# Overlap of space-filling atomic spheres and the need for empty spheres

## Premises and conventions

1. **Sites.** A periodic crystal has a primitive cell of volume $\Omega$ with $N$ sites. Site $i$ is the centre of a sphere of radius $s_i$. A sphere with no nucleus at its centre is an *empty sphere*. For cubic crystals, $a$ is the edge of the conventional cubic cell.

2. **Volume filling.** The atomic-sphere approximation of the muffin-tin orbital and augmented spherical wave methods replaces an integral over the cell by the sum of the integrals over the $N$ spheres. The replacement is required to reproduce the integral of a constant, so that
$$\frac{4\pi}{3}\sum_{i=1}^{N}s_i^3=\Omega . \tag{1}$$
If all radii are equal, their common value is the Wigner–Seitz radius $w=(3v/4\pi)^{1/3}$, where $v=\Omega/N$.

3. **Radii.** The ratios of the atomic radii are prescribed, and atoms of one element have equal radii.

4. **Radial overlap.** Two spheres whose centres are a distance $d_{ij}$ apart have the radial overlap
$$\omega_{ij}=\frac{s_i+s_j}{d_{ij}}-1 . \tag{2}$$
A negative value means that they are disjoint. The largest value over all pairs in the crystal is $\omega_{\max}$.

5. **Tolerance.** A set of spheres is admissible if $\omega_{\max}\le\omega_0$, with an assumed tolerance $\omega_0$ of 15 %. Empty spheres are said to be *needed* when the atomic spheres alone are not admissible.

## Results

**A. Overlap and packing fraction.** Let $f$ be the fraction of space filled when the spheres, with their ratios kept, are scaled down until the last overlapping pairs just touch. Then
$$\omega_{\max}=f^{-1/3}-1>0 . \tag{3}$$
For equal radii and nearest-neighbour distance $d$, this is $\omega=2w/d-1$, with $f=\pi d^3/6v$.

**B. Lens volume.** Two spheres with $|s_1-s_2|\le d\le s_1+s_2$ share a lens of volume
$$V_L=\frac{\pi\,(s_1+s_2-d)^2\left[d^2+2d(s_1+s_2)-3(s_1-s_2)^2\right]}{12\,d} . \tag{4}$$
For equal radii the volume per bond is
$$V_L=\frac{\pi}{12}(4w+d)(2w-d)^2 . \tag{5}$$

**C. Miscounted volume.** If no point lies inside three spheres, the fraction $\eta$ of the cell that is covered twice equals the fraction left uncovered. For a bounded, real, lattice-periodic function $g$, the error $\Delta$ made by replacing the cell integral with the sphere integrals obeys
$$|\Delta|\le\eta\,\Omega\,(g_{\max}-g_{\min}) . \tag{6}$$

**D. Cubic structures with equal radii.** In the table, $z$ is the number of nearest neighbours and $d_2$ is the second-neighbour distance.

| Structure | $v/a^3$ | $d/a$ | $z$ | $d_2/d$ | $f$ | $\omega$ (%) | $\eta$ (%) |
|---|---|---|---|---|---|---|---|
| face-centred cubic (fcc) | $1/4$ | $1/\sqrt2$ | 12 | $\sqrt2$ | $\sqrt2\,\pi/6$ | 10.5 | 7.9 |
| body-centred cubic (bcc) | $1/2$ | $\sqrt3/2$ | 8 | $2/\sqrt3$ | $\sqrt3\,\pi/8$ | 13.7 | 8.4 |
| simple cubic (sc) | $1$ | $1$ | 6 | $\sqrt2$ | $\pi/6$ | 24.1 | 15.8 |
| diamond | $1/8$ | $\sqrt3/4$ | 4 | $\sqrt{8/3}$ | $\sqrt3\,\pi/16$ | 43.3 | 24.6 |

The fcc and bcc structures are admissible, while sc and diamond need empty spheres.

**E. Diamond.** Two empty spheres per primitive cell, of the same radius as the atomic spheres, turn the diamond structure into bcc packing with an overlap of 13.7 %. With equal radii, two is the smallest number that meets the tolerance.

**F. Rocksalt.** Give the anion X the radius $s$ and the cation M the radius $ts$, and place empty spheres E of radius $us$ in the two tetrahedral holes of the primitive cell. For $\sqrt2-1\le t\le1$ and $0\le u\le t$, the largest overlap is least at
$$u^*=\frac{\sqrt3}{2}(1+t)-1 . \tag{7}$$
For $0\le u\le u^*$, which includes the crystal without empty spheres ($u=0$),
$$(1+\omega_{\max})^3=\frac{3}{2\pi}\,\frac{(1+t)^3}{1+t^3+2u^3} . \tag{8}$$

## Proofs

### Overlap and packing fraction (A)

Let $\rho_i$ be the radii of the touching set. They stand in the same ratios as the $s_i$, and the largest value of $(\rho_i+\rho_j)/d_{ij}$ is 1. Because the ratios agree, $s_i=\lambda\rho_i$ with one factor $\lambda$ for all sites, and (2) gives $\omega_{\max}=\lambda-1$. The packing fraction is
$$f=\frac{4\pi}{3\Omega}\sum_i\rho_i^3 .$$
Inserting $s_i=\lambda\rho_i$ in (1) gives $\lambda^3f=1$, which is the equality in (3).

Each sphere of the touching set has finitely many contact points. Next to any other point of its surface lies an uncovered region of nonzero volume. Hence $f<1$ and $\omega_{\max}>0$: spheres that satisfy (1) must overlap.

For equal radii, $\rho_i=d/2$. Then $\lambda=2w/d$ and $f=(4\pi/3)(d/2)^3/v=\pi d^3/6v$.

The fraction $f$ is unchanged by a uniform scaling of the crystal, so the overlap does not depend on the lattice constant. By (3), a set of spheres is admissible if and only if
$$f\ge(1+\omega_0)^{-3},$$
which for the assumed tolerance is 0.658. Once the sites and the ratios of the radii are fixed, (1) leaves no free parameter. A smaller overlap at the same atomic positions and atomic ratios therefore requires additional sites, and these carry the empty spheres.

### Lens volume (B)

Put the centre of sphere 1 at $x=0$ and that of sphere 2 at $x=d$. A plane of constant $x$ cuts them in concentric discs of squared radii $s_1^2-x^2$ and $s_2^2-(x-d)^2$, and it cuts the lens in the smaller of the two discs. The first squared radius minus the second is $2d(x_0-x)$, where
$$x_0=\frac{d^2+s_1^2-s_2^2}{2d} .$$
The lens thus consists of a cap of sphere 1 on the side $x>x_0$ and a cap of sphere 2 on the side $x<x_0$. With $\sigma=s_1+s_2$ and $\delta=s_1-s_2$, the heights of the caps are
$$h_1=s_1-x_0=\frac{(\sigma-d)(d-\delta)}{2d},\qquad h_2=s_2-(d-x_0)=\frac{(\sigma-d)(d+\delta)}{2d} .$$
Both are non-negative when $|\delta|\le d\le\sigma$. A cap of height $h$ on a sphere of radius $s$ has the volume
$$\pi\int_{s-h}^{s}(s^2-x^2)\,dx=\frac{\pi}{3}\left(3sh^2-h^3\right).$$
Adding the two caps requires two sums. With $s_1=(\sigma+\delta)/2$ and $s_2=(\sigma-\delta)/2$, they are
$$s_1h_1^2+s_2h_2^2=\frac{(\sigma-d)^2}{4d^2}\left[\sigma(d^2+\delta^2)-2d\delta^2\right],$$
$$h_1^3+h_2^3=\frac{(\sigma-d)^3}{4d^2}\left(d^2+3\delta^2\right).$$
Therefore
$$V_L=\frac{\pi(\sigma-d)^2}{12d^2}\left[3\sigma(d^2+\delta^2)-6d\delta^2-(\sigma-d)(d^2+3\delta^2)\right].$$
The terms in $\sigma\delta^2$ cancel, and the bracket reduces to $d\,(d^2+2d\sigma-3\delta^2)$. This proves (4). Setting $\sigma=2w$ and $\delta=0$ gives (5).

### Miscounted volume (C)

Let $n(\mathbf r)$ be the number of spheres of the whole crystal that contain the point $\mathbf r$. Cut the $N$ spheres of one cell along the cell boundaries, and move every piece into that cell by a lattice translation. The translations leave $g$ unchanged, and the pieces cover the point $\mathbf r$ just $n(\mathbf r)$ times. The error of the replacement is then
$$\Delta=\sum_{i=1}^N\int_{\text{sphere }i}g\,d^3r-\int_{\text{cell}}g\,d^3r=\int_{\text{cell}}\left[n(\mathbf r)-1\right]g\,d^3r .$$
If $n\le2$, the factor $n-1$ is $+1$ in the lenses, $-1$ in the uncovered region and zero elsewhere, so that
$$\Delta=\int_{n=2}g\,d^3r-\int_{n=0}g\,d^3r .$$
For $g=1$, condition (1) makes $\Delta$ vanish. The two regions therefore have the same volume $\eta\Omega$. As no two lenses share any volume,
$$\eta=\frac1\Omega\sum_{\text{pairs}}V_L , \tag{9}$$
where the sum runs over the overlapping pairs per primitive cell, each counted once. For general $g$, each of the two integrals lies between $\eta\Omega g_{\min}$ and $\eta\Omega g_{\max}$. Their difference obeys (6).

### The four cubic structures (D)

The conventional cells of the fcc, bcc, sc and diamond structures contain 4, 2, 1 and 8 sites, which gives $v$. In the same order, representative nearest-neighbour vectors are
$$\tfrac a2(1,1,0),\qquad\tfrac a2(1,1,1),\qquad a(1,0,0),\qquad\tfrac a4(1,1,1),$$
and the second-neighbour distances are $a$, $a$, $\sqrt2\,a$ and $a/\sqrt2$. The columns $f$ and $\omega$ follow from $f=\pi d^3/6v$ and (3).

Two checks are required before (9) is used.

*Second neighbours.* They are disjoint if $2w<d_2$, that is, if $1+\omega<d_2/d$. The table shows that this holds in all four structures. The margin is smallest for bcc, where 1.137 is to be compared with 1.155.

*Triple overlap.* Three spheres with a common point overlap in pairs, so their centres form a triangle of nearest-neighbour bonds. The bcc, sc and diamond structures each split into two sublattices such that every bond joins one to the other, and they contain no such triangle. The fcc structure contains equilateral triangles of side $d$. The mean squared distance from any point to the three corners is at least $d^2/3$, its value at the centroid. A common point would thus require $w\ge d/\sqrt3$, or $1+\omega\ge2/\sqrt3$. The fcc value, 1.105, is smaller.

Each site therefore contributes $z/2$ separate lenses. Inserting $d=2w/(1+\omega)$ in (5) and dividing by $v=4\pi w^3/3$ gives
$$\eta=\frac z2\,\frac{V_L}{v}=\frac{z\,\omega^2(3+2\omega)}{4(1+\omega)^3} . \tag{10}$$
This yields the last column of the table.

By the Kepler–Hales theorem, no packing of equal spheres in three dimensions has $f$ above $\sqrt2\,\pi/6$. With (3), no arrangement of equal volume-filling spheres, empty ones included, has an overlap below the fcc value of 10.5 %.

### Empty spheres in the diamond structure (E)

The fcc translations are the vectors $\tfrac a2(n_1,n_2,n_3)$ whose integers have an even sum. Consider the four fcc sublattices with origins
$$\boldsymbol\tau_m=\frac{ma}{4}(1,1,1),\qquad m=0,1,2,3 .$$
The atoms of the diamond structure occupy sublattices 0 and 1. Put empty spheres on sublattices 2 and 3.

Adding $\boldsymbol\tau_2$ to an fcc translation raises each $n_k$ by one and makes the sum odd. Sublattices 0 and 2 together thus contain all points $\tfrac a2(n_1,n_2,n_3)$ and form a simple cubic lattice of edge $a/2$. Sublattices 1 and 3 form the same lattice shifted by $\boldsymbol\tau_1$, which is half the body diagonal of its cube. The four sublattices together are a bcc lattice of edge $a/2$.

The nearest-neighbour distance of this lattice is $(\sqrt3/2)(a/2)=\sqrt3\,a/4$, the same as the diamond bond length. The number of spheres has doubled at fixed $d$ and $\Omega$. Hence $f$ doubles, $w$ shrinks by the factor $2^{-1/3}$, and
$$1+\omega_{\text{bcc}}=2^{-1/3}\,(1+\omega_{\text{diamond}}) .$$
The overlap falls from 43.3 % to 13.7 %, and $\eta$ falls from 24.6 % to 8.4 %.

Now let $k$ empty spheres be placed anywhere in the primitive cell, with all radii equal. By (1), $w$ shrinks by the factor $[2/(2+k)]^{1/3}$. The atomic bonds remain, so the shortest distance between sites cannot grow, and
$$1+\omega_{\max}\ge\left(\frac{2}{2+k}\right)^{1/3}(1+\omega_{\text{diamond}}) .$$
For $k=1$ the overlap is at least 25.2 %, which exceeds the tolerance. Two is therefore the smallest admissible number.

### Rocksalt with unequal radii (F)

The rocksalt structure uses the same four sublattices. The anions occupy sublattice 0 and the cations sublattice 2, while sublattices 1 and 3 are the tetrahedral holes. With $\Omega=a^3/4$, condition (1) gives
$$s=a\left[\frac{3}{16\pi\,(1+t^3+2u^3)}\right]^{1/3}. \tag{11}$$
For each kind of pair, the shortest distance gives the largest overlap. The distances are read from the bcc lattice of edge $a/2$, and the last column follows from (2).

| Pair | Shortest distance | Pairs per primitive cell | $(1+\omega_{ij})\,a/s$ |
|---|---|---|---|
| M–X | $a/2$ | 6 | $2(1+t)$ |
| X–E | $\sqrt3\,a/4$ | 8 | $4(1+u)/\sqrt3$ |
| M–E | $\sqrt3\,a/4$ | 8 | $4(t+u)/\sqrt3$ |
| E–E | $a/2$ | 6 | $4u$ |
| X–X | $a/\sqrt2$ | 6 | $2\sqrt2$ |
| M–M | $a/\sqrt2$ | 6 | $2\sqrt2\,t$ |

The condition $t\le1$ gives $\omega_{ME}\le\omega_{XE}$ and $\omega_{MM}\le\omega_{XX}$. The condition $t\ge\sqrt2-1$ gives $\omega_{XX}\le\omega_{MX}$. Finally, $u\le t\le1$ gives $4u\le2(1+t)$, so that $\omega_{EE}\le\omega_{MX}$. The largest overlap is thus the larger of $\omega_{MX}$ and $\omega_{XE}$.

At fixed $t$, the radius $s$ decreases as $u$ grows, and $\omega_{MX}$ decreases with it. For the other pair,
$$\frac{\partial}{\partial u}\ln(1+\omega_{XE})=\frac{1}{1+u}-\frac{2u^2}{1+t^3+2u^3}=\frac{1+t^3-2u^2}{(1+u)(1+t^3+2u^3)} .$$
For $u<t$ the numerator exceeds $1+t^3-2t^2=(1-t)(1+t-t^2)$, which is non-negative. Hence $\omega_{XE}$ increases with $u$.

The larger of a decreasing and an increasing function is least where they cross. The crossing condition $2(1+t)=4(1+u)/\sqrt3$ gives (7). This point lies inside the allowed interval, because $u^*\ge\sqrt{3/2}-1>0$ and $t-u^*=(1-\sqrt3/2)(1+t)>0$. For $u\le u^*$ the M–X overlap is the largest, and cubing $1+\omega_{MX}=2(1+t)s/a$ with (11) gives (8).

Without empty spheres, (8) becomes
$$(1+\omega_{\max})^3=\frac{3}{2\pi}\,\frac{(1+t)^2}{1-t+t^2} .$$
The logarithmic derivative of the right side is $3(1-t)/(1+t^3)$, which is positive for $t<1$. The overlap therefore rises from 8.0 % at $t=\sqrt2-1$ to the sc value of 24.1 % at $t=1$, and it passes the tolerance once. With $K=(2\pi/3)(1+\omega_0)^3$, it does so where
$$(K-1)t^2-(K+2)t+(K-1)=0 .$$
The two roots have the product 1, and the one below 1 is
$$t_c=\frac{K+2-\sqrt{3K(4-K)}}{2(K-1)} . \tag{12}$$
Within the stated range of $t$, the rocksalt structure needs empty spheres when $t>t_c$.

Do two empty spheres suffice wherever they are needed? The plot shows the largest overlap (8) against $t$ for $u=0$ and for $u=u^*$, together with the assumed tolerance of 15 %. Without empty spheres the overlap crosses the tolerance at $t_c$ = 0.548 and rises to 24.1 % at $t=1$, whereas with them it passes through a maximum just below the tolerance, so that the spheres are admissible over the whole range.

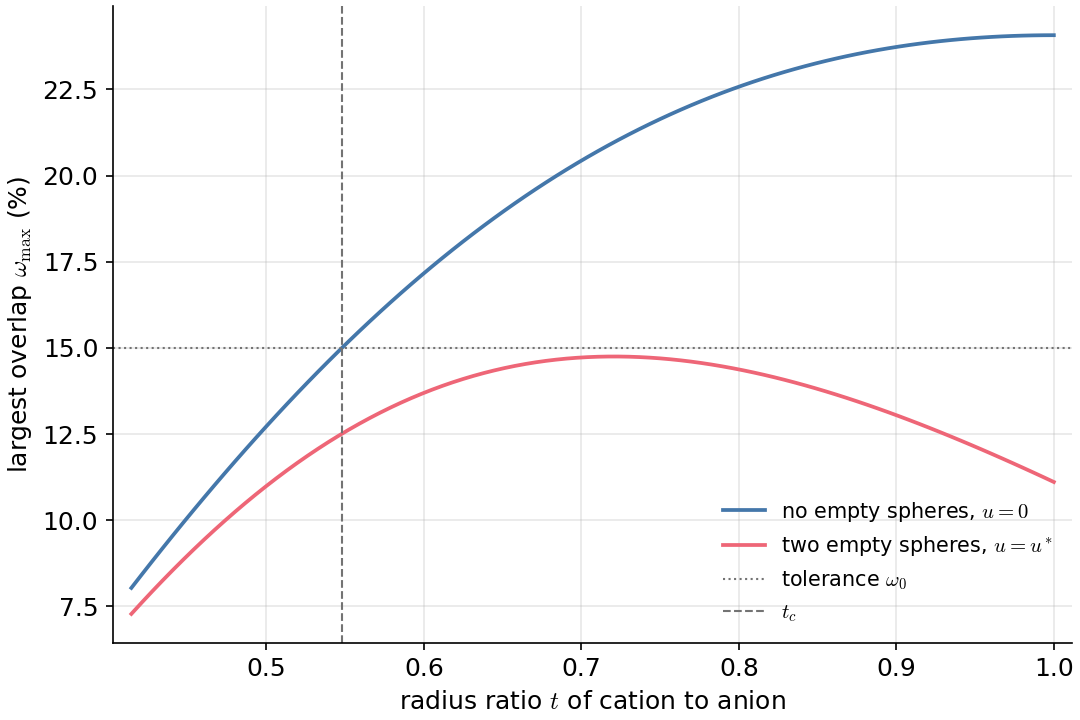

## Numerical illustration: a model of rocksalt MgO

Take M = Mg and X = O, with an assumed lattice constant $a$ of 4.2 Å and an assumed ratio $t=s_{\text{Mg}}/s_{\text{O}}$ of 0.8. All values below belong to this model.

Equation (12) gives $t_c$ = 0.548. The assumed ratio is larger, so empty spheres are needed, and (7) gives their relative radius as $u^*$ = 0.559. The radii follow from (11), the overlaps from (2) and the lens volumes from (4).

| Quantity | No empty spheres | Two empty spheres, $u=u^*$ |
|---|---|---|
| $s_{\text{O}}$ (Å) | 1.430 | 1.334 |
| $s_{\text{Mg}}$ (Å) | 1.144 | 1.068 |
| $s_{\text{E}}$ (Å) | – | 0.746 |
| Mg–O overlap (%) | 22.6 | 14.4 |
| O–E overlap (%) | – | 14.4 |
| Mg–E overlap (%) | – | -0.3 |
| E–E overlap (%) | – | -29.0 |
| O–O overlap (%) | -3.7 | -10.1 |
| Mg–Mg overlap (%) | -23.0 | -28.1 |
| Mg–O lens (Å³) | 0.420 | 0.162 |
| O–E lens (Å³) | – | 0.0968 |

In both columns the O–O overlap is negative. Since oxygen has the largest sphere, no pair at a distance of $a/\sqrt2$ or more overlaps. The Mg–E and E–E overlaps are negative as well. Every lens thus joins an oxygen sphere to a sphere of another kind, so no three spheres overlap in pairs and result C applies. Equation (9) becomes
$$\eta=\frac{4}{a^3}\left(6V_L^{\text{Mg–O}}+8V_L^{\text{O–E}}\right),$$
where the second term is absent without empty spheres.

Going from equal radii to the assumed ratio lowers the largest overlap from 24.1 % to 22.6 %, which is still above the tolerance. The two empty spheres take 18.8 % of the sum in (1) and shrink both atomic radii by 6.7 %. The largest overlap then falls to 14.4 %, which is admissible. The fraction $\eta$, which measures both the doubly covered and the uncovered volume and sets the bound (6), falls from 13.6 % to 9.4 %.